# The hull rule for adsorption phases: hydrogen on Si(100)

## 1. Premises and conventions

I consider a crystal surface that exchanges one kind of adsorbate with a gas. From a list of surface free energies I want to decide which structure is stable at which chemical potential. I write the argument for hydrogen on silicon and base it on four premises.

**P1 (the solid).** The temperature $T$ and the surface area $A$ are fixed. The interior of the crystal contains no hydrogen and is the reservoir of Si atoms, with chemical potential $\mu_{\rm Si}$ equal to the bulk Helmholtz free energy per atom. I omit the work $pV$ of the solid, so the free energies of crystal and surface depend on $T$ and not on the gas pressure $p$.

**P2 (the candidates).** There is a finite list of $n\ge2$ surface phases, each of fixed composition. Phase $i$ is represented by a slab with two equivalent faces of total area $A$, thick enough for its middle to be bulk. It contains $N_i^{\rm Si}$ silicon atoms and $N_i^{\rm H}$ hydrogen atoms. Its Helmholtz free energy $F_i(T)$ is the first-principles electronic energy plus the vibrational free energy. I define the excess free energy per area and the coverage by

$$f_i=\frac{F_i-N_i^{\rm Si}\mu_{\rm Si}}{A},\qquad \Gamma_i=\frac{N_i^{\rm H}}{A}.\tag{1}$$

Adding a bulk layer raises $F_i$ by $\mu_{\rm Si}$ per added atom and leaves $N_i^{\rm H}$ unchanged, so neither quantity depends on the slab thickness.

**P3 (mixtures).** The surface may divide into domains with area fractions $x_i\ge0$, where $\sum_i x_i=1$. I assign no free energy to domain boundaries and no entropy to the arrangement of domains. A mixture then has

$$f=\sum_i x_if_i,\qquad \Gamma=\sum_i x_i\Gamma_i.\tag{2}$$

**P4 (equilibrium).** The gas is a hydrogen reservoir with chemical potential $\mu$ per H atom, measured from the same energy zero as the $F_i$. The fractions $x_i$ take the values that minimise the total free energy of surface and reservoirs.

If two candidates have the same coverage, replacing the one of higher $f_i$ by the other lowers $f$ at unchanged $\Gamma$, so I discard the higher one. If their $f_i$ are equal too, I count them as one entry. I can then number the phases so that $\Gamma_1<\Gamma_2<\dots<\Gamma_n$.

## 2. The quantity to be minimised

A surface of coverage $\Gamma$ has taken $A\Gamma$ atoms from the gas, which lowers the free energy of the gas reservoir by $\mu A\Gamma$. The corresponding term for silicon is already contained in (1). Up to a constant, the total free energy per area is therefore

$$f-\mu\Gamma=\sum_i x_i\,g_i(\mu),\qquad g_i(\mu)=f_i-\Gamma_i\mu.\tag{3}$$

At fixed $T$ each $g_i$ is a straight line in $\mu$, with intercept $f_i$ and slope $-\Gamma_i$. I call their lower envelope

$$\gamma(\mu)=\min_i g_i(\mu).\tag{4}$$

Since the fractions sum to one,

$$\sum_i x_ig_i-\gamma=\sum_i x_i\,(g_i-\gamma)\ge0.\tag{5}$$

No term on the right is negative. The sum vanishes if and only if $x_i=0$ for every phase with $g_i>\gamma$. Hence $\gamma(\mu)$ is the equilibrium surface free energy, and no mixture lies below the best single phase. I call phase $i$ *stable at* $\mu$ when $g_i(\mu)=\gamma(\mu)$. Two phases *coexist* when both are stable at the same $\mu$.

## 3. The envelope is concave and the coverage never falls

Take two chemical potentials $\mu$ and $\mu'$ and a number $\lambda$ between 0 and 1. Each $g_i$ is linear and lies on or above $\gamma$, so

$$g_i\big(\lambda\mu+(1-\lambda)\mu'\big)=\lambda g_i(\mu)+(1-\lambda)g_i(\mu')\ge\lambda\gamma(\mu)+(1-\lambda)\gamma(\mu').$$

The right side does not depend on $i$. The inequality therefore survives when I minimise the left side over $i$:

$$\gamma\big(\lambda\mu+(1-\lambda)\mu'\big)\ge\lambda\gamma(\mu)+(1-\lambda)\gamma(\mu').\tag{6}$$

Thus $\gamma$ is concave. The $n$ lines have distinct slopes and cross at finitely many points, and between crossings their order is fixed. The envelope is consequently continuous and made of finitely many straight pieces. On the piece that belongs to phase $i$,

$$\left(\frac{\partial\gamma}{\partial\mu}\right)_T=-\Gamma_i,\tag{7}$$

which is the Gibbs adsorption equation for this surface.

To compare coverages, let phase $i$ be stable at $\mu$ and phase $j$ at $\mu'>\mu$. Then $g_j(\mu)-g_i(\mu)\ge0$ and $g_i(\mu')-g_j(\mu')\ge0$. When I add these two inequalities the intercepts cancel, and I am left with

$$(\Gamma_j-\Gamma_i)(\mu'-\mu)\ge0.\tag{8}$$

So $\Gamma_j\ge\Gamma_i$. This holds for every phase present at $\mu'$ paired with every phase present at $\mu$, and hence also for the averages (2). At fixed temperature the equilibrium coverage never falls as $\mu$ rises. It is a staircase, constant along each piece of $\gamma$ and jumping upward at each kink.

## 4. The stability window of one phase

I now regard each phase as a point $(\Gamma_i,f_i)$ in a plane. The chord between two points has the slope

$$s_{ij}=s_{ji}=\frac{f_j-f_i}{\Gamma_j-\Gamma_i}.\tag{9}$$

Substituting $f_j-f_i=(\Gamma_j-\Gamma_i)s_{ij}$ into (3) gives

$$g_j(\mu)-g_i(\mu)=(\Gamma_j-\Gamma_i)(s_{ij}-\mu).\tag{10}$$

The two lines cross at $\mu=s_{ij}$. Above that value the phase with more hydrogen is the lower of the two, and below it the phase with less.

Phase $i$ is stable when (10) is non-negative for all competitors. A competitor of lower coverage requires $\mu$ to be at least the chord slope, and one of higher coverage requires $\mu$ to be at most the chord slope. Together these conditions define the window

$$\mu_i^-\le\mu\le\mu_i^+,\qquad \mu_i^-=\max_{j<i}s_{ji},\qquad \mu_i^+=\min_{l>i}s_{il}.\tag{11}$$

Phase 1 has no competitor of lower coverage and phase $n$ none of higher coverage, so $\mu_1^-=-\infty$ and $\mu_n^+=+\infty$. For any other phase the window is empty if $\mu_i^->\mu_i^+$.

To see what this means in the plane, I take three phases $j<i<l$ and define the depth of point $i$ below the chord from $j$ to $l$:

$$D_{jil}=f_j+s_{jl}(\Gamma_i-\Gamma_j)-f_i.\tag{12}$$

With the abbreviations $a=\Gamma_i-\Gamma_j$ and $b=\Gamma_l-\Gamma_i$, both positive, I have $f_i-f_j=a\,s_{ji}$ and $f_l-f_i=b\,s_{il}$. Their sum gives $s_{jl}=(a\,s_{ji}+b\,s_{il})/(a+b)$. Then

$$D_{jil}=a\,(s_{jl}-s_{ji})=\frac{ab}{a+b}\,(s_{il}-s_{ji}),$$

or, solved for the difference of slopes,

$$s_{il}-s_{ji}=D_{jil}\left(\frac{1}{\Gamma_i-\Gamma_j}+\frac{1}{\Gamma_l-\Gamma_i}\right).\tag{13}$$

The window (11) has positive width if and only if every $s_{il}$ exceeds every $s_{ji}$. By (13), this is the statement that point $i$ lies strictly below every chord that spans it.

## 5. The lower convex hull

By (2), the points $(\Gamma,f)$ of all possible mixtures fill the convex hull of the $n$ candidate points. Its lower boundary, the *lower convex hull*, is

$$\hat f(\Gamma)=\min\Big\{\sum_i x_if_i\;:\;x_i\ge0,\ \sum_i x_i=1,\ \sum_i x_i\Gamma_i=\Gamma\Big\}\tag{14}$$

for $\Gamma_1\le\Gamma\le\Gamma_n$. The minimum exists because the admissible fractions form a closed, bounded, non-empty set. By its definition, $\hat f$ is the equilibrium free energy of a surface that holds a fixed amount of hydrogen. I connect it with $\gamma$ in two steps.

**A lower bound.** For any mixture of coverage $\Gamma$, equations (3) and (5) give $f\ge\gamma(\mu)+\mu\Gamma$. This includes the best mixture, so

$$\hat f(\Gamma)\ge\gamma(\mu)+\mu\Gamma\qquad\text{for every }\mu.\tag{15}$$

The right side is a line of slope $\mu$ and intercept $\gamma(\mu)$. It passes through the point of phase $i$ if and only if $g_i(\mu)=\gamma(\mu)$. The phases stable at $\mu$ are thus the points first touched by a line of slope $\mu$ raised from below.

**The bound is reached.** Let $v_0,v_1,\dots,v_m$ be the phases that own the straight pieces of $\gamma$, in order of increasing $\mu$, and let $\mu_1<\dots<\mu_m$ be the kinks between the pieces. No phase occurs twice, because its window is an interval. By (8) the coverages increase along the sequence, and the unbounded windows in (11) give $v_0=1$ and $v_m=n$.

At the kink $\mu_r$ the two phases $i=v_{r-1}$ and $j=v_r$ are both stable. For any $\Gamma$ between their coverages I form the mixture

$$x_j=\frac{\Gamma-\Gamma_i}{\Gamma_j-\Gamma_i},\qquad x_i=1-x_j,\tag{16}$$

which is the lever rule. Using $f_i=\gamma(\mu_r)+\mu_r\Gamma_i$ and the same relation for $j$, I find

$$x_if_i+x_jf_j=\gamma(\mu_r)+\mu_r\Gamma.$$

This mixture reaches the bound (15), so it is a minimiser in (14). Between $\Gamma_i$ and $\Gamma_j$ the hull is therefore the straight segment joining the two points, and its slope is $\mu_r$.

These coverage intervals fill the whole range from $\Gamma_1$ to $\Gamma_n$. Hence $\hat f$ is the polygonal line through the points $v_0,\dots,v_m$. Its slopes increase strictly, so it is convex and each of these points is a vertex; I count the two end points as vertices. Each vertex of the hull corresponds to a straight piece of $\gamma$, and each edge of the hull to a kink of $\gamma$. Since (15) becomes an equality for some $\mu$ at every $\Gamma$,

$$\hat f(\Gamma)=\max_\mu\,\big[\gamma(\mu)+\mu\Gamma\big].\tag{17}$$

**Height above the hull.** For any candidate I define $d_i=f_i-\hat f(\Gamma_i)\ge0$. Inserting (17) gives

$$d_i=\min_\mu\,\big[f_i-\mu\Gamma_i-\gamma(\mu)\big]=\min_\mu\,\big[g_i(\mu)-\gamma(\mu)\big].\tag{18}$$

The vertical distance of a point from the hull is thus the closest approach of its line to the envelope. For a phase whose coverage lies between two vertices, that approach occurs where $\mu$ equals the slope of the edge joining them. There are three cases:

- A vertex is stable over a window of positive width. For an interior vertex the width is (13), with $j$ and $l$ the neighbouring vertices.
- A point on an edge that is not a vertex has $d_i=0$ but owns no piece of $\gamma$. It is stable at a single value of $\mu$, the slope of that edge.
- A point with $d_i>0$ is stable at no $\mu$.

## 6. Which crossings are coexistence points

By (10) any two lines $g_i$ and $g_j$ cross, but coexistence also requires the crossing to lie on the envelope. Suppose that $i$ and $j$ are both stable at $\mu$. Equality of $g_i$ and $g_j$ gives $\mu=s_{ij}$, and the line on the right of (15) passes through both points. Between them $\hat f$ cannot lie below this line, by (15). It cannot lie above it either, because the mixtures (16) lie on it. The chord is therefore part of an edge of the hull.

Conversely, let both points lie on the edge of slope $\mu_r$. That edge is part of the line $\gamma(\mu_r)+\mu_r\Gamma$, so both phases are stable at $\mu_r$. Two phases coexist if and only if they lie on a common edge, and then they do so at

$$\mu=s_{ij}=\frac{f_j-f_i}{\Gamma_j-\Gamma_i}.\tag{19}$$

If instead a phase $i$ lies below the chord from $j$ to $l$, then at the crossing of $g_j$ and $g_l$ equations (3) and (12) give

$$g_j(s_{jl})-g_i(s_{jl})=D_{jil}>0.\tag{20}$$

That crossing lies above the envelope and marks no equilibrium transition.

**The hull rule.** Under P1 to P4, at fixed temperature, the equilibrium surface free energy is the concave lower envelope (4). The phases stable at some $\mu$ are those on the lower convex hull of $f$ against $\Gamma$, and those with windows of positive width are its vertices. They appear in order of increasing coverage as $\mu$ rises, and neighbouring vertices coexist at the slope (19) of the edge between them.

## 7. Reference energies, errors and missing candidates

Suppose I replace every $f_i$ by $f_i+c_0+c_1\Gamma_i$, where $c_0$ and $c_1$ are common to all phases and may depend on $T$. Every chord slope increases by $c_1$. Every mixture of coverage $\Gamma$ gains the same amount $c_0+c_1\Gamma$, so the depths $D_{jil}$ and heights $d_i$ are unchanged. The same phases are stable, and their windows move rigidly by $c_1$. I may therefore subtract the free energy of the bare surface, and any common free energy per H atom, before constructing the hull.

Next suppose that each $f_i$ has an error of magnitude at most $\eta$. The free energy of a mixture is a weighted average, so it changes by at most $\eta$, and so does the minimum $\hat f$. Each $d_i$ and each $D_{jil}$ is the difference of two such quantities and changes by at most $2\eta$. From (9),

$$|\delta s_{ij}|\le\frac{2\eta}{|\Gamma_j-\Gamma_i|}.\tag{21}$$

A phase with $d_i>2\eta$ stays off the hull. A phase that lies more than $2\eta$ below every chord spanning it stays a vertex.

Finally, a new candidate adds one more line to the minimum (4), which can lower $\gamma$ but cannot raise it. The window of an existing phase can shrink or vanish, but cannot grow. A phase excluded by one list is thus excluded by every longer list, while a phase found stable is stable relative to the list examined.

## 8. From chemical potential to pressure

To express $\mu$ through $T$ and $p$ I add a fifth premise.

**P5 (the gas).** The gas is ideal, classical H₂. A molecule has mass $M$, electronic energy $E_{\rm H_2}$ at its equilibrium bond length, one harmonic vibration of quantum $\epsilon_0$, and a classical rigid rotation with rotational temperature $\Theta$ and symmetry number 2. I omit the nuclear spin weight in gas and surface alike, since it would shift $\mu$ and every $s_{ij}$ by the same $-k_BT\ln2$.

For an oscillator of quantum $\epsilon$, summing the geometric series over the levels $(N+\tfrac12)\epsilon$ gives the partition function $1/[2\sinh(\epsilon/2k_BT)]$. Its free energy $w$ and mean energy $U=w-T\,\partial w/\partial T$ are

$$w(\epsilon)=k_BT\ln\!\Big(2\sinh\frac{\epsilon}{2k_BT}\Big),\qquad U(\epsilon)=\frac{\epsilon}{2}\coth\frac{\epsilon}{2k_BT}.\tag{22}$$

Both include the zero-point energy. The rotational partition function is

$$q_r=\frac12\int_0^\infty(2J+1)\,e^{-J(J+1)\Theta/T}\,dJ=\frac{T}{2\Theta},$$

as the substitution $y=J(J+1)$ shows. Translation in a volume $V$ contributes $V/\Lambda^3$, with $\Lambda=(2\pi\hbar^2/Mk_BT)^{1/2}$. One molecule therefore has the partition function

$$z=\frac{V}{\Lambda^3}\,q_r\,\exp\!\Big[-\frac{E_{\rm H_2}+w(\epsilon_0)}{k_BT}\Big].$$

For $N$ molecules the free energy is $-k_BT\ln(z^N/N!)$. With Stirling's formula, its derivative with respect to $N$ is $\mu_{\rm H_2}=k_BT\ln(N/z)$. Equilibrium between one molecule and two adsorbed atoms requires $2\mu=\mu_{\rm H_2}$. Substituting $N/V=p/k_BT$, I obtain

$$\mu=\frac12\Big[E_{\rm H_2}+w(\epsilon_0)+k_BT\ln\frac{p}{p_*}\Big],\qquad p_*=\frac{k_BT\,q_r}{\Lambda^3}.\tag{23}$$

At fixed $T$, $\mu$ rises with $p$, so by (8) the coverage never falls as the pressure rises. Setting $\mu=s_{ij}$ for a hull edge gives the coexistence pressure

$$p_{ij}=p_*\exp\!\Big[\frac{2s_{ij}-E_{\rm H_2}-w(\epsilon_0)}{k_BT}\Big].\tag{24}$$

To differentiate it, I use $p_*\propto T^{7/2}$ and the identity $d(X/T)/dT=-(X-T\,dX/dT)/T^2$ for any function $X(T)$. As long as the edge remains on the hull,

$$\frac{d\ln p_{ij}}{dT}=\frac{Q_{ij}}{k_BT^2},\qquad Q_{ij}=E_{\rm H_2}+U(\epsilon_0)+\frac72k_BT-2\Big(s_{ij}-T\frac{ds_{ij}}{dT}\Big).\tag{25}$$

The first three terms of $Q_{ij}$ are the enthalpy of a gas molecule. The term subtracted from them is the energy the surface gains when it takes up two atoms by converting one phase into the other. Thus $Q_{ij}$ is the heat released per adsorbed molecule, and (25) is the Clausius–Clapeyron equation of the transition.

## 9. Numerical illustration: a model of Si(100) in H₂

**The model.** I call one top-layer Si atom a site, with area $A_s$, and write $\theta_i=A_s\Gamma_i$ for the number of H atoms per site. In the model a site is either paired with a neighbour in a dimer and carries at most one H atom, or unpaired and carries two. A monohydride dimer has one H on each site, and a dihydride site has two.

Let $e_i$ be the electronic energy per site, relative to the bare surface and $\theta_i/2$ free molecules. The six structures and their energies below are assumed, and all results in this section are those of the model.

| $i$ | Assumed structure | $\theta_i$ | Assumed $e_i$ (eV) |
|---|---|---|---|
| 1 | bare dimers | 0 | 0 |
| 2 | bare and monohydride dimers alternating | 1/2 | −0.45 |
| 3 | monohydride dimers | 1 | −1.00 |
| 4 | one monohydride dimer per dihydride site | 4/3 | −1.15 |
| 5 | one monohydride dimer per two dihydride sites | 3/2 | −1.18 |
| 6 | dihydride sites | 2 | −1.35 |

I assume that the Si vibrations contribute equally in all phases. Each adsorbed H atom has one stretching mode of assumed quantum $\epsilon_s$ = 0.26 eV and two bending modes of assumed quantum $\epsilon_b$ = 0.08 eV. Its vibrational free energy is then $\phi=w(\epsilon_s)+2w(\epsilon_b)$, and

$$A_s(f_i-f_1)=e_i+\theta_i\big(\tfrac12E_{\rm H_2}+\phi\big).$$

The last term is linear in coverage. By section 7, I can construct the hull from the points $(\theta_i,e_i)$, and its vertices are the same at all temperatures. In terms of a shifted chemical potential $\nu$,

$$A_s(g_i-f_1)=e_i-\theta_i\nu,\qquad \nu=\mu-\tfrac12E_{\rm H_2}-\phi.\tag{26}$$

The chord slopes on this scale are $\sigma_{ij}=(e_j-e_i)/(\theta_j-\theta_i)$, so that $s_{ij}=\sigma_{ij}+\tfrac12E_{\rm H_2}+\phi$.

**The hull.** Applying (11) to the slopes $\sigma_{ij}$ gives the following limits.

| $i$ | $\nu_i^-$ (eV) | $\nu_i^+$ (eV) | Verdict |
|---|---|---|---|
| 1 | $-\infty$ | -1.00 | vertex |
| 2 | -0.90 | -1.10 | empty window |
| 3 | -1.00 | -0.45 | vertex |
| 4 | -0.45 | -0.30 | vertex |
| 5 | -0.18 | -0.34 | empty window |
| 6 | -0.30 | $+\infty$ | vertex |

As $\nu$ rises, the coverage steps through 0, 1, 4/3 and 2. Phase 2 has a negative adsorption energy, yet it lies 50 meV per site above the edge from 1 to 3. Phase 5 has a lower energy than phase 4, yet it lies 20 meV per site above the edge from 4 to 6. By (16), a surface held at $\theta=3/2$ separates into phases 4 and 6, with area fractions 3/4 and 1/4.

The lines of phases 3 and 6 cross at $\nu$ = -0.35 eV, but these phases do not coexist. By (20), phase 4 lies below that crossing by its depth under their chord, 33.3 meV per site. Equation (13) multiplies this depth by $3+3/2$ and gives a window of width 0.15 eV for phase 4, in agreement with the table.

The hull bends at phases 3 and 4 and passes below phases 2 and 5, as the plot of energy per site against coverage shows. I have subtracted the line $\sigma_{16}\theta$ through the two end points, with $\sigma_{16}$ = −0.675 eV, which by section 7 changes no height or depth. Without phases 4 and 5 the hull would follow the chord from 3 to 6; phase 5 lies just below that chord, but phase 4 lies deep enough to keep it off the hull.

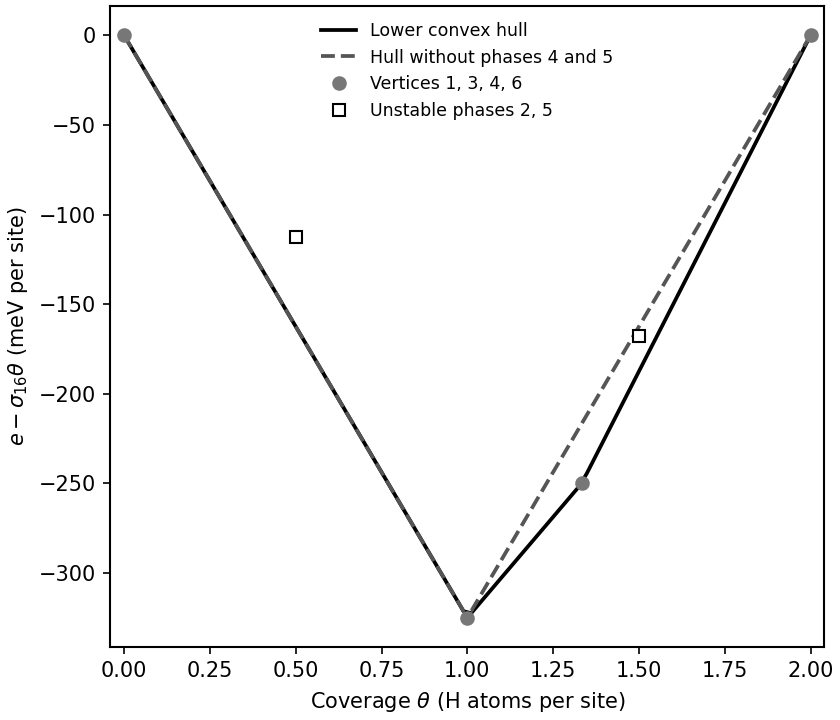

**The pressures.** I take $T$ = 500 K and a hydrogen atomic mass of 1.008 amu, with $M$ twice that. For the model molecule I assume $\Theta$ = 90 K and $\epsilon_0$ = 0.55 eV. Equations (22) and (23) give $w(\epsilon_0)$ = 0.275 eV, $\phi$ = 0.195 eV and $p_*$ = 1.15 × 10¹¹ Pa. The energy $E_{\rm H_2}$ cancels from (24) and (25), which become

$$p_{ij}=p_*\exp\frac{2\sigma_{ij}+2\phi-w(\epsilon_0)}{k_BT},$$

$$Q_{ij}=-2\sigma_{ij}+\tfrac72k_BT+U(\epsilon_0)-2U(\epsilon_s)-4U(\epsilon_b).$$

| Edge | Step in $\theta$ | $\sigma_{ij}$ (eV) | $p_{ij}$ (Pa) | $Q_{ij}$ (eV) |
|---|---|---|---|---|
| 1 to 3 | 0 to 1 | -1.00 | 1.2 × 10⁻⁸ | 1.95 |
| 3 to 4 | 1 to 4/3 | -0.45 | 1400 | 0.845 |
| 4 to 6 | 4/3 to 2 | -0.30 | 1.5 × 10⁶ | 0.545 |

All three heats are positive, so each coexistence pressure rises with temperature at this point. Heating at fixed pressure across one of these boundaries takes the surface to the phase with less hydrogen.

At $p$ = 10000 Pa, equations (23) and (26) give $\nu$ = −0.408 eV, which lies in the window of phase 4. The equilibrium surface free energy is 0.606 eV per site below that of the bare surface. The nearest competitor is phase 3, which by (10) lies 14 meV per site higher.

**Sensitivity.** The smallest depth below any spanning chord is 130 meV per site for phase 3 and 30 meV per site for phase 4. Of these two depths and the two heights above the hull, the smallest is the height of phase 5. By section 7, the sequence 1, 3, 4, 6 therefore survives any errors in the $e_i$ smaller than half that height, $A_s\eta$ = 10 meV. By (21) and (24), such errors change $\ln p_{34}$ by less than $4A_s\eta/[(\theta_4-\theta_3)k_BT]$, so they leave the pressure at which the monohydride gives way to phase 4 fixed to within a factor of 16.